In a reverse-biased diode, an electron trap fills and empties as a small alternating voltage moves the bands. How many traps keep up depends on where they sit. The figure shows a calculation for a model silicon junction at 250 K, with one acceptor level 0.45 eV below the conduction band. The bulk lies to the right.

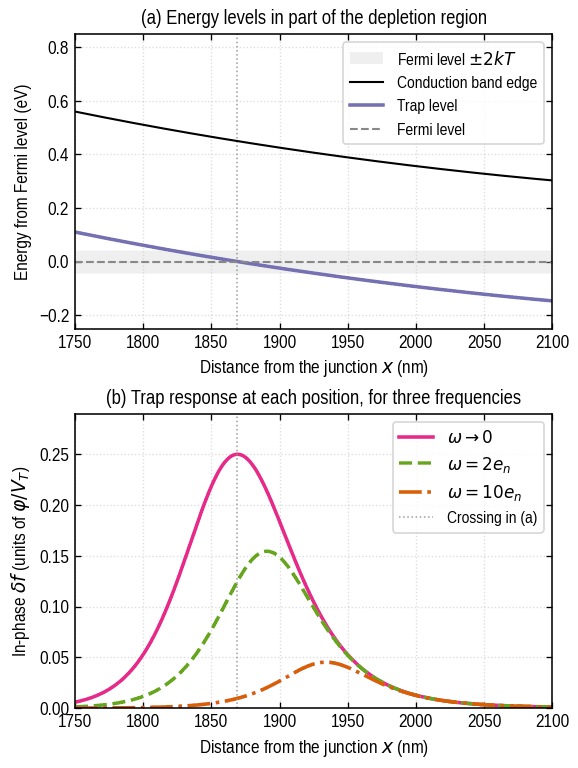

**Which traps are undecided?** In (a), traps to the left of the dotted line lie above the Fermi level and are mostly empty; those to the right are mostly filled. At the crossing, each is occupied half the time.

**Which traps can respond?** The magenta curve in (b) gives the change in occupancy, $\delta f$, under a very slow signal, per unit of local potential $\varphi/V_T$, with $V_T=kT/q$. It peaks at the crossing, because a response needs both filled traps and vacancies. Towards the bulk, vacancies run out and the curve falls.

**Which traps are fast enough?** The green and orange curves show the part of the response that stays in phase at angular frequencies $\omega$ of 2 and 10 times the emission rate $e_n$. If all traps relaxed at one rate, the curve would shrink in place. Instead its left side collapses, its right flank survives, and the maximum moves towards the bulk. Free electrons are more plentiful there, so capture is faster.

The two panels together give this a scale. Capture equals emission at the crossing and becomes ten times faster for every $kT\ln 10\approx0.05$ eV that the trap level sinks below the Fermi level. Follow the orange maximum straight up into (a) and read the depth of the trap level there: it is one such step. The maximum has settled where capture keeps pace with the signal.

**Prediction: raise the frequency to $\omega=100e_n$, and change nothing else.**

- **Position.** Capture must be ten times faster again, so the trap level must lie a second step down, at about $-0.10$ eV. In (a) it reaches that depth near $x=2010$ nm, which is where the new maximum should stand. This second move is longer than the one from the magenta to the orange maximum, because the bands flatten towards the bulk: equal steps in energy take up more distance.
- **Height.** Compare the orange maximum with the magenta curve directly above it: roughly half the slow response is left. The same should hold at the new maximum, but only about 1% of the traps are vacant there, so the slow response is about 0.01. The new peak should reach only about 0.005, a tenth of the first grid interval.
- **Flank.** The new curve should join the other three only near the right edge of the panel.

Panel (a) should stay exactly as it is. Changing the frequency selects a different group of traps within the same static landscape.